## Response of second sound to the branch speeds

**Question.** A model dielectric crystal has one longitudinal and two transverse isotropic Debye branches, with assumed speeds $c_L$ = 7 km/s and $c_T$ = 4 km/s, independent of temperature. The crystal is unbounded and far below its Debye temperatures. Normal scattering is taken as instantaneous, imposing one temperature $T$ and one drift velocity $w$; resistive scattering is absent. With $\varepsilon$ = 0.1, predict and then calculate the change of the second-sound speed $v$ when

- (a) $T$ doubles, the premises still holding;
- (b) all speeds are multiplied by $1+\varepsilon$;
- (c) $c_L$ alone is multiplied by $1+\varepsilon$;
- (d) $c_T$ alone is multiplied by $1+\varepsilon$;
- (e) the transverse speeds split into $c_T(1\pm\varepsilon)$.

**Solution.** At rest, branch $j$ holds the energy density

$$u_j=\frac{\pi^2(k_BT)^4}{30\hbar^3c_j^3},\qquad u=\sum_j u_j .$$

A drift along $x$ replaces $T$ in the Bose distribution by $T/(1-\mu w/c_j)$, where $\mu$ is the direction cosine of the wavevector. Averaging over directions to first order in $w$ gives the energy flux $\tfrac43u_jw$, the crystal-momentum density $\tfrac43u_jw/c_j^2$ and the momentum flux $u_j/3$. Normal scattering conserves total energy and crystal momentum, so small disturbances obey

$$\partial_tu+\tfrac43u\,\partial_xw=0,\qquad \tfrac43\sum_j\frac{u_j}{c_j^2}\,\partial_tw+\tfrac13\partial_xu=0 .$$

Eliminating $w$ gives a wave equation with

$$v^2=\frac{u}{3\sum_ju_j/c_j^2}=\frac13\,\frac{\sum_jc_j^{-3}}{\sum_jc_j^{-5}}. \tag{1}$$

With $r=c_T/c_L$ = 0.571,

$$v=\frac{c_T}{\sqrt3}\sqrt{\frac{2+r^3}{2+r^5}},$$

which is 2.38 km/s.

**Predictions.**

(a) The factor $T^4$ cancels in (1), so $v$ is unchanged.

(b) The speed $v$ is homogeneous of degree one in the $c_j$, so $\Delta v/v=\varepsilon$. The sensitivities $s_j=\partial\ln v/\partial\ln c_j$, with both transverse branches varied together, therefore satisfy $s_L+s_T=1$.

(c) By (1), $1/(3v^2)$ is the mean of $c_j^{-2}$ with weights $u_j/u$. Raising $c_L$ lowers the longitudinal value of $c_j^{-2}$ but transfers weight to the slow transverse branches. Differentiation decides between these opposing effects:

$$s_L=\frac12\left(\frac{5r^5}{2+r^5}-\frac{3r^3}{2+r^3}\right)=\frac{r^3(r^5+5r^2-3)}{(2+r^3)(2+r^5)} .$$

This is negative for $r$ below 0.744. The model lies in that range, with $s_L$ = −0.0541. A faster longitudinal branch thus slows second sound slightly, by the estimate $\Delta v/v\approx s_L\varepsilon$.

Over what range does a faster longitudinal branch slow second sound, and by how much? The plot of (1) against $c_L$, with $c_T$ held at 4 km/s, shows $v$ rising to a maximum of 2.40 km/s at $c_L$ = 5.37 km/s, where $s_L$ changes sign. Beyond this point, where the model crystal lies, $v$ falls gently toward $c_T/\sqrt3$ = 2.31 km/s, the value for the transverse branches alone.

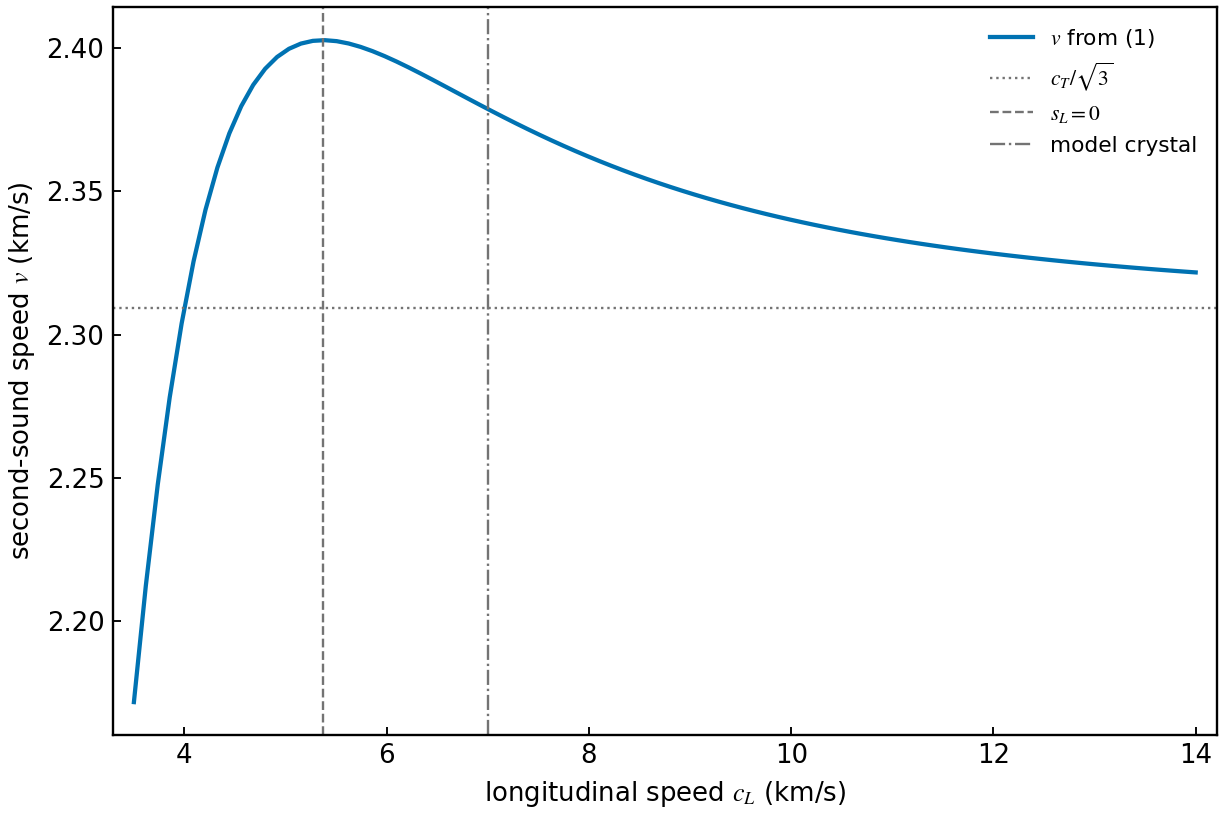

(d) Here $s_T=1-s_L$ = 1.05 exceeds one, so $v$ rises more than in (b): $\Delta v/v\approx s_T\varepsilon$.

(e) The first-order effects cancel. Inserting $(1+\varepsilon)^{-n}+(1-\varepsilon)^{-n}=2+n(n+1)\varepsilon^2+O(\varepsilon^4)$ in (1) gives

$$\frac{\Delta v}{v}\approx\left(\frac{6}{2+r^3}-\frac{15}{2+r^5}\right)\varepsilon^2 .$$

For $0<r<1$ the first fraction is below 3 and the second above 5, so splitting lowers $v$.

**Calculation.** The last two columns follow from (1) with the changed parameters of the model.

| Change | Predicted $\Delta v/v$ (%) | New $v$ (km/s) | Calculated $\Delta v/v$ (%) |
|---|---|---|---|
| (a) temperature doubled | 0 | 2.38 | 0 |
| (b) all speeds raised | +10.0 | 2.62 | +10.0 |
| (c) $c_L$ raised | -0.54 | 2.37 | -0.51 |
| (d) $c_T$ raised | +10.5 | 2.63 | +10.5 |
| (e) transverse speeds split | -4.53 | 2.28 | -4.27 |

Each predicted sign is confirmed. In this model, raising $c_T$ changes $v$ more than ten times as much as raising $c_L$ by the same fraction, and in the opposite direction.